# Boltzmann's H-theorem and a copper vapour beam in a closed cell

**Premises.** The gas is dilute, spatially homogeneous and free of external forces. Its atoms are identical, classical and structureless, with mass $m$. Collisions are binary and elastic, through a central force. Two atoms about to collide are uncorrelated (molecular chaos).

**Conventions.**

- $f(\mathbf v,t)>0$ is the velocity distribution, with $\int f\,d^3v=n$, the number density.
- A collision takes $(\mathbf v,\mathbf v_1)$ to $(\mathbf v',\mathbf v_1')$. Write $f_1=f(\mathbf v_1)$, $f'=f(\mathbf v')$, $f_1'=f(\mathbf v_1')$, and likewise for other functions of velocity.
- $\mathbf g=\mathbf v-\mathbf v_1$ is the relative velocity and $\mathbf V=(\mathbf v+\mathbf v_1)/2$ the centre-of-mass velocity.
- $d\sigma=\sigma(g,\chi)\,d\Omega$ is the differential cross-section at deflection angle $\chi$. The atoms are tracked individually, so $d\Omega$ covers the full sphere.
- Inside a logarithm, $f$ is divided by a fixed unit of $f$, which is not written.

The Boltzmann equation is then

$$\frac{\partial f}{\partial t}=C[f],\qquad C[f](\mathbf v)=\int d^3v_1\int d\Omega\; g\,\sigma(g,\chi)\,(f'f_1'-ff_1).$$

The functions used are smooth and decay fast enough for the integrals to converge separately and for time derivatives to pass under them.

## Problem 1: Symmetries of a collision

Define the collision measure $d\mu=d^3v\,d^3v_1\,d\Omega\,g\,\sigma(g,\chi)$. Show that it is unchanged by

- the swap $P$: $\mathbf v\leftrightarrow\mathbf v_1$ together with $\mathbf v'\leftrightarrow\mathbf v_1'$;
- the exchange $E$: $(\mathbf v,\mathbf v_1)\leftrightarrow(\mathbf v',\mathbf v_1')$.

### Solution

Momentum conservation gives $\mathbf V'=\mathbf V$. From $\mathbf v=\mathbf V+\mathbf g/2$ and $\mathbf v_1=\mathbf V-\mathbf g/2$,

$$\frac{v^2+v_1^2}{2}=V^2+\frac{g^2}{4}.$$

Energy conservation therefore gives $g'=g$. A collision turns $\mathbf g=g\hat{\mathbf g}$ into $\mathbf g'=g\hat{\mathbf n}$, with $\cos\chi=\hat{\mathbf g}\cdot\hat{\mathbf n}$.

For each Cartesian component, the map from $(V,g)$ to $(v,v_1)$ has determinant $-1$. Hence $d^3v\,d^3v_1=d^3V\,d^3g$, and

$$d\mu=d^3V\;g^3\,dg\;\sigma(g,\chi)\;d\Omega_{\hat g}\,d\Omega_{\hat n}.$$

The swap $P$ sends $(\hat{\mathbf g},\hat{\mathbf n})$ to $(-\hat{\mathbf g},-\hat{\mathbf n})$. The exchange $E$ interchanges $\hat{\mathbf g}$ and $\hat{\mathbf n}$. Both keep $\mathbf V$, $g$ and $\hat{\mathbf g}\cdot\hat{\mathbf n}$, so both keep $d\mu$.

## Problem 2: Moments of the collision integral

For a function $\varphi(\mathbf v)$, show that

$$\int\varphi\,C\,d^3v=\frac14\int d\mu\,(\varphi+\varphi_1-\varphi'-\varphi_1')(f'f_1'-ff_1)\qquad\text{(a)}$$

$$\phantom{\int\varphi\,C\,d^3v}=\frac12\int d\mu\,ff_1\,(\varphi'+\varphi_1'-\varphi-\varphi_1).\qquad\text{(b)}$$

Deduce the conservation laws.

### Solution

By definition

$$\int\varphi\,C\,d^3v=\int d\mu\,\varphi\,(f'f_1'-ff_1).$$

$P$ leaves the bracket unchanged and turns $\varphi$ into $\varphi_1$. Averaging the two forms replaces $\varphi$ by $(\varphi+\varphi_1)/2$.

$E$ reverses the sign of the bracket and turns $\varphi+\varphi_1$ into $\varphi'+\varphi_1'$. Averaging again gives (a).

In (a), apply $E$ to the part that contains $f'f_1'$:

$$\int d\mu\,(\varphi+\varphi_1-\varphi'-\varphi_1')f'f_1'=\int d\mu\,(\varphi'+\varphi_1'-\varphi-\varphi_1)ff_1.$$

The part with $-ff_1$ has this same value. The two add up to (b).

For $\varphi=1$, $\mathbf v$ and $v^2$ the collision difference vanishes. Collisions therefore conserve number density, momentum density and kinetic energy density.

## Problem 3: The sign of $dH/dt$

Let $H(t)=\int f\ln f\,d^3v$. Show that

$$\frac{dH}{dt}=-\frac14\int d^3v\,d^3v_1\int g\,d\sigma\,(f'f_1'-ff_1)\ln\frac{f'f_1'}{ff_1}\le0 .$$

### Solution

Differentiation and the Boltzmann equation give

$$\frac{dH}{dt}=\int(\ln f+1)\,C\,d^3v=\int\ln f\;C\,d^3v,$$

since $\int C\,d^3v=0$. Put $\varphi=\ln f$ in (a). Then

$$\varphi+\varphi_1-\varphi'-\varphi_1'=-\ln\frac{f'f_1'}{ff_1},$$

which yields the stated formula.

For positive $X$ and $Y$, the factors $X-Y$ and $\ln(X/Y)$ have the same sign, because the logarithm increases. Thus $(X-Y)\ln(X/Y)\ge0$, with equality if and only if $X=Y$. Setting $X=f'f_1'$ and $Y=ff_1$ makes the integrand non-negative, and the prefactor makes $dH/dt\le0$.

The unit chosen for $f$ does not matter: changing it adds a constant multiple of $n$ to $H$, and $n$ is conserved.

## Problem 4: When does $H$ stop falling?

Let $\sigma$ be continuous and positive for all $g>0$ and all angles, and let $\ln f$ be twice continuously differentiable. Show that $dH/dt=0$ if and only if $f$ is a Maxwellian, possibly with a drift.

### Solution

**Step 1: a collision invariant.** The integrand in Problem 3 is continuous and non-negative. If its integral vanishes, it vanishes everywhere, so $f'f_1'=ff_1$ for every collision. With $\varphi=\ln f$,

$$\varphi(\mathbf v)+\varphi(\mathbf v_1)=\varphi(\mathbf v')+\varphi(\mathbf v_1').$$

**Step 2: a condition on the gradient.** At fixed $\mathbf V$ and $g$, a collision can turn $\hat{\mathbf g}$ into any direction. The left side thus depends on $\mathbf V$ and $g$ alone. Its gradient with respect to $\mathbf g$ is parallel to $\mathbf g$. That gradient is $\tfrac12[\nabla\varphi(\mathbf v)-\nabla\varphi(\mathbf v_1)]$. Write $\mathbf w=\nabla\varphi$. For any two components $i\ne j$,

$$[w_i(\mathbf v)-w_i(\mathbf v_1)](v_j-v_{1j})=[w_j(\mathbf v)-w_j(\mathbf v_1)](v_i-v_{1i}).$$

**Step 3: the second derivatives.** Differentiate with respect to $v_i$:

$$\frac{\partial w_i}{\partial v_i}(\mathbf v)\,(v_j-v_{1j})=\frac{\partial w_j}{\partial v_i}(\mathbf v)\,(v_i-v_{1i})+w_j(\mathbf v)-w_j(\mathbf v_1).$$

Differentiate this line in two ways.

- With respect to $v_{1j}$: $\;\partial_iw_i(\mathbf v)=\partial_jw_j(\mathbf v_1)$ for all $\mathbf v,\mathbf v_1$. Each side is therefore a constant, the same for all components. Call it $-2\gamma$.
- With respect to $v_{1i}$: $\;0=-\partial_iw_j(\mathbf v)-\partial_iw_j(\mathbf v_1)$. Setting $\mathbf v_1=\mathbf v$ gives $\partial_iw_j=0$.

The matrix of second derivatives of $\varphi$ is $-2\gamma$ times the identity. Integration gives

$$\ln f=\alpha+\boldsymbol\beta\cdot\mathbf v-\gamma v^2 .$$

**Step 4: the Maxwellian.** A finite density requires $\gamma>0$. Completing the square and naming the constants by density $n$, mean velocity $\mathbf U$ and temperature $T$,

$$f=M(\mathbf v)=n\left(\frac{m}{2\pi k_BT}\right)^{3/2}\exp\left[-\frac{m(\mathbf v-\mathbf U)^2}{2k_BT}\right].$$

**Converse.** For this $f$, $\ln f$ is a sum of conserved quantities. Then $f'f_1'=ff_1$, so $C=0$ and $dH/dt=0$.

## Problem 5: The lower bound on $H$

Let $M$ be the Maxwellian with the same $n$, $\mathbf U$ and mean kinetic energy as $f$. Show that $H[f]\ge H[M]$ and find $H[M]$.

### Solution

$\ln M$ is a combination of $1$, $\mathbf v$ and $v^2$, whose averages agree for $f$ and $M$. Hence $\int f\ln M\,d^3v=\int M\ln M\,d^3v$, and

$$H[f]-H[M]=\int f\ln\frac fM\,d^3v=\int M\,(x\ln x-x+1)\,d^3v,\qquad x=\frac fM .$$

The subtracted and added terms cancel because $f$ and $M$ have equal density. The function $x\ln x-x+1$ has derivative $\ln x$, so its minimum lies at $x=1$, where it is zero. This proves the bound.

For the Maxwellian, the mean of $m(\mathbf v-\mathbf U)^2/(2k_BT)$ is $3/2$. Therefore

$$H[M]=n\left\{\ln\left[n\left(\frac{m}{2\pi k_BT}\right)^{3/2}\right]-\frac32\right\}.$$

In a volume $\mathcal V$ with $N=n\mathcal V$ atoms, define the entropy $S=-k_B\mathcal VH+\text{const}\cdot N$. It does not decrease, and its upper bound at given $n$, $\mathbf U$ and energy is the Maxwellian value.

## Problem 6: Where the arrow of time enters

Let $f(\mathbf v,t)$ solve the Boltzmann equation. Reverse the motion: $F(\mathbf v,t)=f(-\mathbf v,-t)$. Which equation does $F$ obey?

### Solution

Reversing all velocities in a collision keeps $g$ and $\chi$. Hence $C$ evaluated for the reversed distribution at $\mathbf v$ equals $C[f]$ at $-\mathbf v$. The time derivative brings a minus sign:

$$\frac{\partial F}{\partial t}(\mathbf v,t)=-C[f](-\mathbf v,-t)=-C[F](\mathbf v,t).$$

$F$ solves the original equation if and only if $C[F]=0$ throughout. By Problem 4, that is the Maxwellian case.

The mechanics of one collision is reversible, as $E$ shows. The asymmetry comes from molecular chaos: the Boltzmann equation factorises the pair density of atoms *about to* collide. In the reversed motion those pairs are the ones that have *just* collided, and factorising them gives $-C$.

## Problem 7: Copper vapour beam, initial and final state

A copper vapour beam is shut into a rectangular model cell. The walls are assumed to reflect specularly and elastically, without sticking. The end walls have folded the beam back on itself, so half of the atoms drift with $+u$ along $z$ and half with $-u$. Both halves fill the cell uniformly and have temperature $T_0$ about their drift.

Data: atomic mass 63.546 amu, $T_0=$ 1200 K, $u=$ 700 m/s, $n=$ 10²⁰ m$^{-3}$.

Find the temperature of the stationary state and the entropy gained per atom.

### Solution

**Initial distribution.** Let $s=\sqrt{k_BT_0/m}$, $a=u/s$ and $\mathbf c=\mathbf v/s$. The sum of the two drifting Maxwellians is

$$f_0=\frac{n}{(2\pi s^2)^{3/2}}\,e^{-(c^2+a^2)/2}\cosh(ac_z).$$

Here $s=$ 396 m/s and $a=$ 1.77.

**Walls.** $f_0$ is unchanged when any one velocity component changes sign. $C$ respects these reflections, because they keep $g$ and $\chi$. The homogeneous solution, taken as unique, keeps the symmetry and so satisfies the specular wall condition at all times. The homogeneous H-theorem applies to the cell, with $\mathbf U=0$.

**Final temperature.** A stationary state has $dH/dt=0$ and is Maxwellian by Problem 4. Energy conservation reads $\tfrac32k_BT_f=\tfrac32k_BT_0+mu^2/2$, so

$$T_f=T_0+\frac{mu^2}{3k_B}=T_0\left(1+\frac{a^2}{3}\right).$$

The result is $T_f=$ 2450 K.

**Entropy gain.** In $f_0$ the mean of $c^2$ is $3+a^2$. Hence

$$\frac{H[f_0]}{n}=\ln\frac{n}{(2\pi s^2)^{3/2}}-\frac32-a^2+J,$$

$$J=\int_{-\infty}^{\infty}\frac{dc_z}{\sqrt{2\pi}}\,e^{-(c_z-a)^2/2}\ln\cosh(ac_z).$$

One beam suffices in $J$, because $\ln\cosh$ is even. Subtracting $H[M]/n$ at $T_f$ gives

$$\frac{\Delta S}{Nk_B}=\frac32\ln\left(1+\frac{a^2}{3}\right)-a^2+J .$$

For the data, $\Delta S/(Nk_B)=$ 0.476. Neither this number nor $T_f$ depends on the cross-section.

The initial two-beam distribution of $c_z$ is compared with the final Maxwellian, both integrated over the transverse velocities and normalised to one, at fixed $T_0=$ 1200 K and $u=$ 700 m/s. The two separate peaks give way to a single one at $c_z=0$. The final curve is also the more concentrated about zero, since collisions pass part of the energy of the motion along $z$ to the transverse directions.

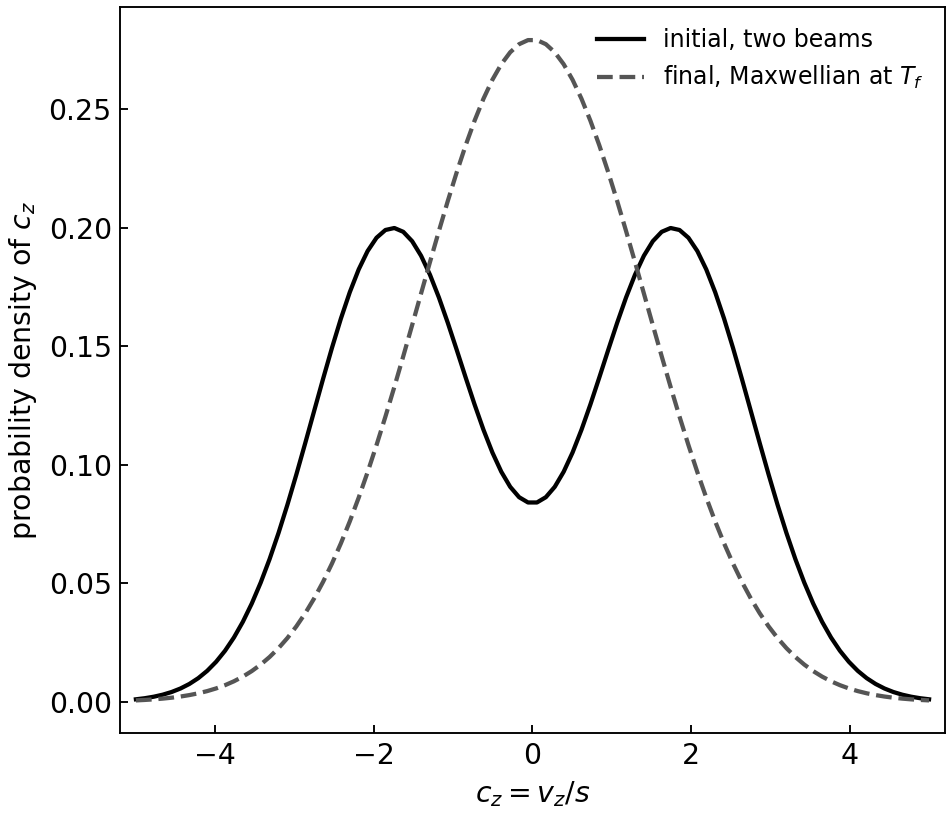

## Problem 8: Copper vapour beam, initial entropy production

Treat the atoms as hard spheres of assumed diameter $d=$ 0.4 nm, for which $\sigma=d^2/4$ and $\sigma_T=\pi d^2$. Find the initial rate of entropy production and the initial decay time of the velocity anisotropy.

### Solution

**Reduction.** In $\ln f_0$, the constant and the $c^2$ term are collision invariants. What remains is $\psi(c_z)=\ln\cosh(ac_z)$. By (b),

$$\frac{dH}{dt}=\frac12n^2\sigma_T\left\langle g\,(\psi'+\psi_1'-\psi-\psi_1)\right\rangle ,$$

with both atoms drawn independently from $f_0/n$ and $\hat{\mathbf n}$ uniform on the sphere.

*Same beam (probability 1/2).* Here $\mathbf g$ is isotropic and independent of $\mathbf V$. Replacing $\hat{\mathbf g}$ by a uniform $\hat{\mathbf n}$ leaves the average unchanged, so the contribution is zero.

*Opposite beams (probability 1/2).* By reflection symmetry the two atoms contribute equally. With $G[\psi]=\langle (g/s)\psi'\rangle$ and $L[\psi]=\langle (g/s)\psi\rangle$ over opposite pairs,

$$\frac{1}{Nk_B}\frac{dS}{dt}=-\frac1n\frac{dH}{dt}=\frac12n\sigma_Ts\,\bigl(L[\psi]-G[\psi]\bigr).$$

**Gain average.** For opposite beams, $\mathbf V/s$ has mean zero and $(\mathbf g/s)/2$ has mean $a\hat{\mathbf z}$. They are independent Gaussians with variance $1/2$ per component. The length $w=(g/s)/2$ has density

$$p(w)=\frac{w}{a\sqrt\pi}\left[e^{-(w-a)^2}-e^{-(w+a)^2}\right].$$

After the collision $c_z'=V_z/s+w\cos\theta'$, with $\cos\theta'$ uniform on $[-1,1]$. Its density at $y$ is $[\operatorname{erf}(y+w)-\operatorname{erf}(y-w)]/(4w)$. Multiplying by $g/s=2w$ and using that $\psi$ is even,

$$G[\psi]=\int_0^\infty dw\,p(w)\int_0^\infty dy\,\psi(y)\,[\operatorname{erf}(y+w)-\operatorname{erf}(y-w)].$$

**Loss average.** Take an atom of the $+u$ beam with transverse speed $\rho s$. Its distance in velocity space from the centre of the other beam is $Rs$, with $R=\sqrt{\rho^2+(c_z+a)^2}$. Averaging the relative speed over the other beam gives $s\,\bar g(R)$, where

$$\bar g(R)=\sqrt{\frac2\pi}\,e^{-R^2/2}+\left(R+\frac1R\right)\operatorname{erf}\frac{R}{\sqrt2}.$$

Hence

$$L[\psi]=\int_{-\infty}^{\infty}\frac{dc_z}{\sqrt{2\pi}}\,e^{-(c_z-a)^2/2}\,\psi(c_z)\int_0^\infty\rho\,d\rho\,e^{-\rho^2/2}\,\bar g(R).$$

**Entropy production.** The integrals give $L[\psi]=$ 11.7 and $G[\psi]=$ 6.64. Loss exceeds gain, so entropy rises, as the theorem demands. The initial rate is

$\dfrac{1}{Nk_B}\dfrac{dS}{dt}=$ 5.04 × 10⁴ s$^{-1}$.

Dividing the total gain of Problem 7 by this slope defines a time of 9.46 × 10⁻⁶ s.

**Anisotropy.** Let $A=\langle v_z^2\rangle-\tfrac13\langle v^2\rangle$. Initially $A=\tfrac23u^2$, and $\langle v^2\rangle$ is conserved. The same pair argument with $\psi=c_z^2$ gives

$$\frac{dA}{dt}=-\frac12n\sigma_Ts^3\bigl(L[c_z^2]-G[c_z^2]\bigr).$$

The initial decay time is therefore

$$\tau_A=-\frac{A}{dA/dt}=\frac{4a^2}{3n\sigma_Ts\,\bigl(L[c_z^2]-G[c_z^2]\bigr)} ,$$

which equals 2.01 × 10⁻⁵ s for the model. Both times scale as $1/(n\sigma_T)$ at fixed $T_0$ and $u$, since $a$ and $s$ do not contain the density or the diameter.

| Quantity of the model | Value |
|---|---|
| Final temperature | 2450 K |
| Entropy gain per atom, in units of $k_B$ | 0.476 |
| Initial entropy production per atom, in units of $k_B$ | 5.04 × 10⁴ s$^{-1}$ |
| Initial anisotropy decay time | 2.01 × 10⁻⁵ s |